Saturation of laser-induced E′ absorption in a model lens silica

Problem

A lens blank of fused silica is described by the following model. It holds P sites per unit volume, each of which is either a transparent precursor or an absorbing E′ centre. Light of intensity I turns a precursor into a centre by two-photon absorption, with probability aI² per unit time. A centre turns back into a precursor by one-photon bleaching, with probability bI per unit time, or by thermal recovery, with probability k per unit time. The sites are independent, none is added or lost, and the temperature is fixed, so that a, b and k are constants. There are no centres at t = 0.

Centres of number density C and cross-section σ give the induced absorption coefficient α = σC, defined by dI/dz = −αI at depth z. They are taken as the sole cause of attenuation. The beam is collimated and uniform over its cross-section, and surface reflections are left out.

The following values are assumed, and all numerical results belong to this model:

P = 10¹⁶ cm⁻³
σ = 10⁻¹⁷ cm²
a = 10⁻¹¹ cm⁴ W⁻² s⁻¹
b = 10⁻⁵ cm² J⁻¹
k = 10⁻⁶ s⁻¹

A laser of wavelength λ = 193 nm delivers rectangular pulses of duration τ = 20 ns at the repetition rate f = 4 kHz. The fluence per pulse at the entrance face is H = 1 mJ/cm².

(a) Derive C(t) for constant light and for the pulse train.
(b) Find the final absorption at the entrance face, its time constant, and the absorption after t₁ = 3600 s.
(c) Find the weak-light power laws, their ranges, and the fluence at which half of the sites end up as centres.
(d) Find the effect of doubling τ, or of doubling f, at fixed H.
(e) Find the final internal transmission of a blank of thickness L = 10 cm.

Solution, in marginal comments

(a) The growth law

On the factor P − C. Creation acts on the sites that are still precursors, whose density is P − C. Bleaching and recovery act on the centres. The balance is

dC/dt = aI²(P − C) − (bI + k)C = PaI² − ΓC, with Γ = aI² + bI + k. (1)

The creation rate appears in the relaxation rate Γ because each new centre removes one precursor.

On the integration. At constant I, equation (1) has the stationary value Cₚ = PaI²/Γ, and the difference C − Cₚ obeys d(C − Cₚ)/dt = −Γ(C − Cₚ). It therefore decays as exp(−Γt). With C(0) = 0,

C(t) = P · aI²/(aI² + bI + k) · [1 − exp(−(aI² + bI + k)t)]. (2)

On the dark time between pulses. Equation (2) presupposes constant light. In a pulse train, creation and bleaching act during the pulses, whereas recovery continues between them. From here on I = H/τ is the intensity within a pulse, and δ = fτ is the duty cycle. Define

u = Γτ, v = k(1/f − τ), w = u + v.

A pulse multiplies C − Cₚ by exp(−u), and the dark interval after it multiplies C by exp(−v). The density Cⱼ after j full periods thus obeys

Cⱼ₊₁ = exp(−v)·Cₚ[1 − exp(−u)] + exp(−w)·Cⱼ.

Starting from C₀ = 0, this gives a geometric series with the sum

Cⱼ = Cₚ exp(−v) · [1 − exp(−u)]/[1 − exp(−w)] · [1 − exp(−jw)].

On recovering the form of (2). Introduce

κ = k/δ, D = aI² + bI + κ, g(x) = [1 − exp(−x)]/x.

Then w = Dτ and Cₚu/w = PaI²/D, so that

Cⱼ = Q · P(aI²/D) · [1 − exp(−jw)], with Q = exp(−v)·g(u)/g(w).

The function g(x) is the integral of exp(−xs) over s from 0 to 1. Since w = u + v, this integral shows that exp(−v)·g(u) ≤ g(w) ≤ g(u), and hence exp(−v) ≤ Q ≤ 1. At any intensity Q differs from 1 by less than v, which here is 2.50 × 10⁻¹⁰. We set Q = 1 and ignore the change of C within one period. With t = j/f,

C(t) = C∞[1 − exp(−t/θ)], C∞ = PaI²/D, θ = 1/(δD). (3)

The pulse train obeys (2) with k replaced by κ and with t replaced by the illuminated time δt. The final absorption coefficient is α∞ = σC∞.

(b) The numbers at the entrance face

On the three rates. The entrance intensity is I₀ = H/τ = 50000 W/cm², and the duty cycle is δ = 8.00 × 10⁻⁵. With 1 W = 1 J/s,

aI₀² = (10⁻¹¹ cm⁴ W⁻² s⁻¹)(50000 W cm⁻²)² = 0.0250 s⁻¹,
bI₀ = (10⁻⁵ cm² J⁻¹)(50000 W cm⁻²) = 0.500 s⁻¹,
κ = (10⁻⁶ s⁻¹)/(8.00 × 10⁻⁵) = 0.0125 s⁻¹.

Their sum is D = 0.5375 s⁻¹, and bleaching is the largest term. Equation (3) gives

C∞/P = 0.0465,
C∞ = 4.65 × 10¹⁴ cm⁻³,
α∞ = (10⁻¹⁷ cm²)(4.65 × 10¹⁴ cm⁻³) = 0.00465 cm⁻¹,
θ = 2.33 × 10⁴ s, or fθ = 9.30 × 10⁷ pulses.

After t₁ = 3600 s the ratio t₁/θ is 0.155, and the absorption has reached α = 6.67 × 10⁻⁴ cm⁻¹.

On what b contains. The photon energy is E = hc/λ = 6.42 eV, with h Planck's constant and c the speed of light. A centre absorbs σI/E photons per unit time. If a fraction η of these absorptions destroys the centre, then b = ησ/E. The assumed values correspond to η = bE/σ = 1.03 × 10⁻⁶, so a centre absorbs on average 1/η = 9.72 × 10⁵ photons per bleaching event.

On the two meanings of saturation. The plateau reached in time is a balance between creation and removal. Here it leaves 95.3 % of the sites as precursors. Saturation in intensity is the exhaustion of those precursors: as I → ∞, C∞ → P and α∞ → σP = 0.100 cm⁻¹. A plateau in time therefore does not show that the precursors are used up.

On the growth time and the recovery time. With the laser off, (1) gives a decay proportional to exp(−kt), with time constant 1/k = 1.00 × 10⁶ s. This is longer than θ by the factor D/κ = 43, because the two light-driven rates contribute to 1/θ.

On using the mean intensity. Inserting δI into (2) gives the correct mean bleaching rate δbI. It gives the creation rate as δ²aI², whereas the true mean is δaI², since the square of the mean intensity is not the mean of its square. For the present data that substitution would yield 8.39 × 10⁻⁵ times the correct α∞.

(c) The power laws

On what weak light means. Light is called weak when aI² ≪ bI + κ, which is the same as C∞ ≪ P. Then

α(t) ≈ σPa · I²/(bI + κ) · [1 − exp(−δ(bI + κ)t)].

Here σ, P and a occur as a single product, so weak-light absorption curves do not determine them separately. Two intensities divide the regimes. Bleaching equals recovery at I₁, and creation equals bleaching at I₂:

I₁ = κ/b = 1250 W/cm², a fluence of 0.0250 mJ/cm²,
I₂ = b/a = 1.00 × 10⁶ W/cm², a fluence of 20 mJ/cm².

For I₁ ≪ I₂ the final absorption has two weak-light forms:

α∞ ≈ σPaI²/κ for I ≪ I₁, where recovery dominates; (4)
α∞ ≈ σPaI/b for I₁ ≪ I ≪ I₂, where bleaching dominates. (5)

In (4) the lifetime of a centre is independent of the light, so the density follows the creation rate. In (5) the lifetime is proportional to 1/I, which cancels one power of I. A final absorption linear in I is therefore compatible with two-photon creation.

The reduction of (3) to the weak-light forms (4) and (5) is shown in the figure, where α∞ is plotted against the fluence H = Iτ at fixed τ = 20 ns and f = 4 kHz. The full result follows the square law well below I₁ (H = 0.0250 mJ/cm²) and runs close to the linear law between I₁ and I₂ (H = 20 mJ/cm²). Near I₂ it bends over towards σP = 0.100 cm⁻¹ as the precursors are used up.

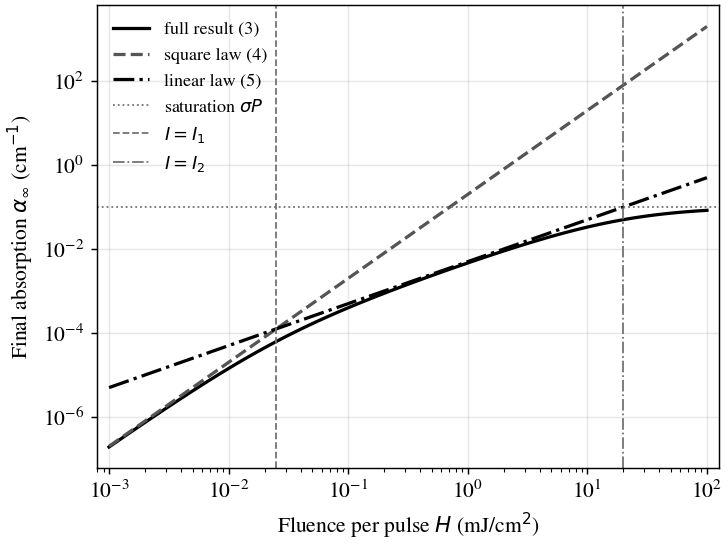

The working intensity lies between I₁ and I₂. Equation (5) gives 0.00500 cm⁻¹ there, which exceeds α∞ by the factor 1 + I₀/I₂ + I₁/I₀ = 1.075.

On the exponent between the limits. Logarithmic differentiation of C∞ gives the local exponent

n = d ln α∞/d ln I = (bI + 2κ)/D,

whose derivative is

dn/dI = −(abI² + 4aκI + bκ)/D².

This is negative, so n falls steadily from 2 at I → 0 to 0 at I → ∞. For k > 0 the weakest light thus gives the square law, however strong the bleaching. With τ and f as given, the values are:

H = 0.001 mJ/cm²: C∞/P = 1.92 × 10⁻⁶, n = 1.96, θ = 9.62 × 10⁵ s
H = 0.01 mJ/cm²: C∞/P = 1.43 × 10⁻⁴, n = 1.71, θ = 7.14 × 10⁵ s
H = 0.1 mJ/cm²: C∞/P = 0.00398, n = 1.20, θ = 1.99 × 10⁵ s
H = 1 mJ/cm²: C∞/P = 0.0465, n = 0.98, θ = 2.33 × 10⁴ s
H = 10 mJ/cm²: C∞/P = 0.333, n = 0.67, θ = 1660 s
H = 100 mJ/cm²: C∞/P = 0.833, n = 0.17, θ = 41.7 s

On whether a linear range exists. The exponent equals 1 at I = √(κ/a), whatever the value of b, so a unit slope at one intensity does not establish bleaching. At that intensity

dn/d ln I = −2/(2 + ρ), with ρ = b/√(aκ) = √(I₂/I₁).

Without bleaching this derivative is −1. An extended linear range requires ρ ≫ 1, that is, b² ≫ aκ. The model has ρ = 28.3 and dn/d ln I = −0.0660.

On the duration of the exposure. Equations (4) and (5) describe the final state, t ≫ θ. With y = t/θ, equation (3) can be written

C = PaI²δt · g(y).

For y ≪ 1 the factor g tends to 1, and C is proportional to I² whichever removal process dominates. At a fixed exposure time the exponent is

∂ ln α/∂ ln I = 2 − [(2aI² + bI)/D] · [1 − y/(exp(y) − 1)].

At the working fluence it is 1.92 after t₁, against 0.98 in the final state. The same sample thus passes from a quadratic to a nearly linear response as the exposure continues.

On half saturation. The condition C∞ = P/2 means aI² = bI + κ. Its positive root is

Iₕ = [b + √(b² + 4aκ)]/(2a) = 1.00 × 10⁶ W/cm²,

a fluence of 20.0 mJ/cm². For b² ≫ aκ this root approaches I₂.

(d) Pulse duration and repetition rate

On which variable acts on which process. Multiplying the three rates in D by τ gives the probabilities per period: aH²/τ for creation, bH for bleaching and k/f for recovery. Hence

C∞/P = 1/[1 + τ(bH + k/f)/(aH²)].

At fixed H, doubling τ halves the creation probability and leaves both removal probabilities unchanged. If x is the original value of C∞/P, the new value is x/(2 − x). The absorption is multiplied by 1/(2 − x) = 0.512. This factor tends to 1/2 in weak light and to 1 when the precursors are exhausted.

Doubling f halves κ and multiplies α∞ by D/(D − κ/2). The factor is 1.012 at the working fluence, where bleaching dominates and creation and removal both proceed pulse by pulse. It is 1.93 at H = 0.001 mJ/cm², where recovery dominates and the time between pulses sets the removal.

(e) The transmission

On the variation with depth. Each layer reaches the final state that belongs to its own intensity, so

dI/dz = −α∞(I)·I = −σPaI³/(aI² + bI + κ).

Since b/a = I₂ and κ/a = I₁I₂, separating the variables gives

(1/I + I₂/I² + I₁I₂/I³) dI = −σP dz.

Integration from I₀ at z = 0 to TI₀ at z = L yields an equation for the internal transmission T:

−ln T + (I₂/I₀)(1/T − 1) + [I₁I₂/(2I₀²)](1/T² − 1) = σPL. (6)

The left side falls steadily from infinity to zero as T rises from 0 to 1, so there is one root. The dimensionless coefficients are I₂/I₀ = 20, I₁I₂/(2I₀²) = 0.250 and σPL = 1. The root is T = 95.55 %.

On the two simpler estimates. Applying the entrance value of α∞ to the whole blank gives exp(−α∞L) = 95.46 %. This is a lower bound on T, because α∞ increases with I and the intensity falls with depth.

Keeping the middle term of (6) alone amounts to using (5) at every depth. The propagation law is then dI/dz = −βI², with β = σPa/b = 1.00 × 10⁻⁷ cm/W, and it gives T = 1/(1 + βI₀L) = 95.24 %. This law has the form of two-photon attenuation, although each attenuating event is a one-photon absorption by a centre: the second factor of I comes from the centre density. With all three terms of (6), the blank finally absorbs 4.45 % of the light that enters it.